In reactive sputtering, the metal surfaces pump gas too. Unlike the vacuum pump, they can take less gas as its pressure rises: compound covering the target cuts the supply of fresh metal to the walls. Whether a partly poisoned target can be held at constant gas flow depends on how these two sinks respond to a change in pressure, as a steady-state Berg model with inputs close to those used for silicon nitride shows.

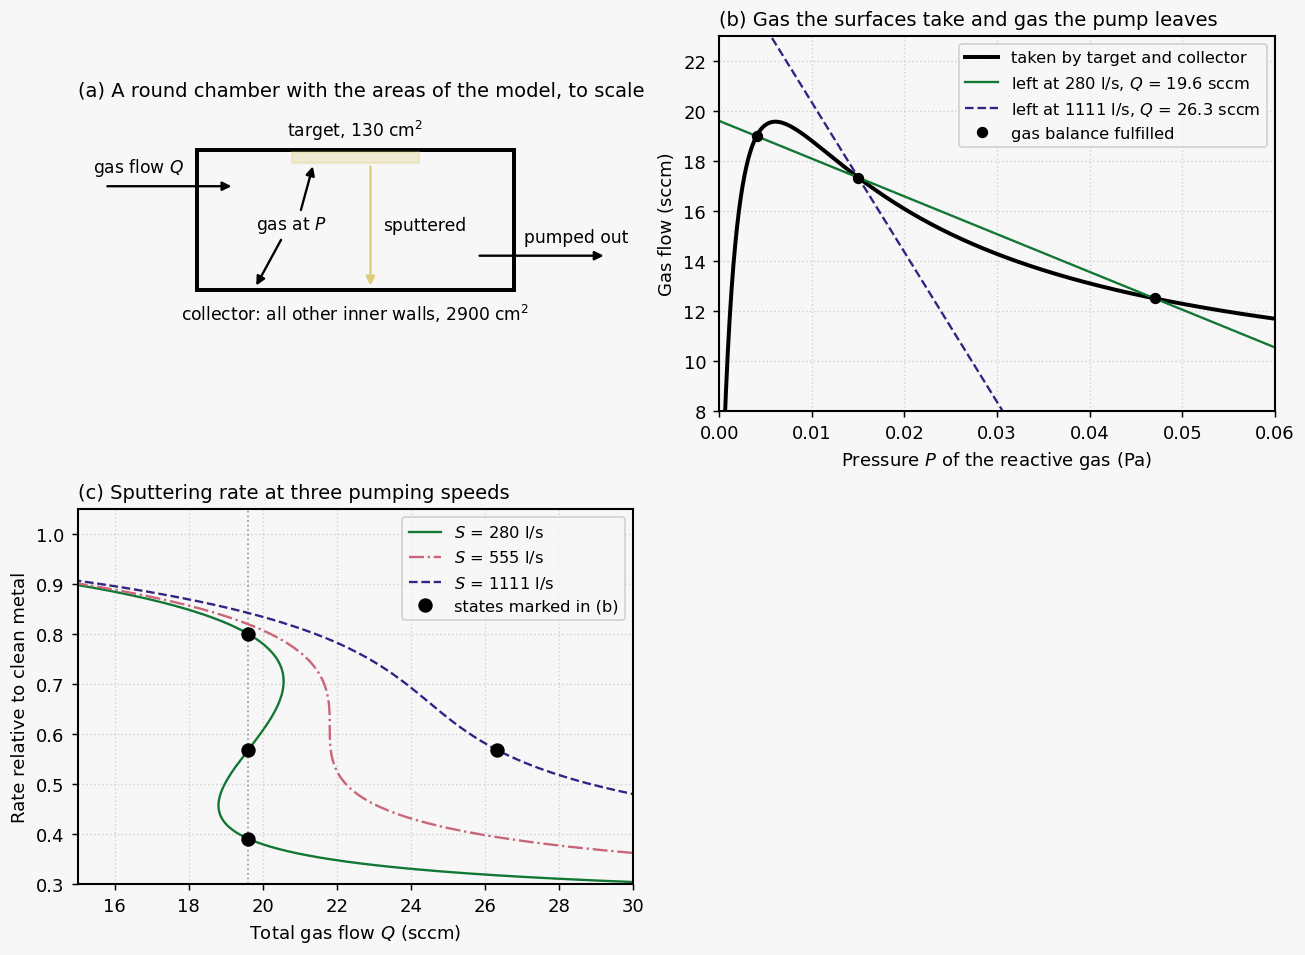

Start at the middle dot in (b), near 0.015 Pa, where both straight lines cross the black curve. Raise the pressure slightly and let the surfaces adjust. The black curve drops below the green line: the surfaces now take less gas than the pump leaves, so the pressure climbs further. Against the dashed line the order is reversed: the surfaces demand more than is left, and the pressure falls back. The same surface state is therefore unstable at 280 l/s and stable at 1111 l/s.

The condition for stability is a comparison of slopes. With $G(P)$ the flow taken by the surfaces at reactive-gas pressure $P$, and $aS$ the pumped flow per unit pressure at pumping speed $S$,

$$aS > -\frac{dG}{dP}.$$

The green line falls by about 9.1 sccm over 0.06 Pa, so $aS \approx 150$ sccm/Pa at 280 l/s. Between 0.01 and 0.02 Pa the black curve loses about 2.7 sccm, or 270 sccm/Pa. Matching that slope takes $280 \times 270/150 \approx 500$ l/s. This is an underestimate, because the chord averages over the steepest part; the model's exact threshold is 555 l/s, where the S-shaped curve in (c) has just straightened to a vertical tangent.

Now compare the two dots at a relative rate of 0.57 in (c). Target, walls and pressure are identical; the additional 6.7 sccm goes entirely into the pump. Faster pumping has not cleaned the target. It has bought stability with wasted gas.

Cost: the run behind this took 0.05 s on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
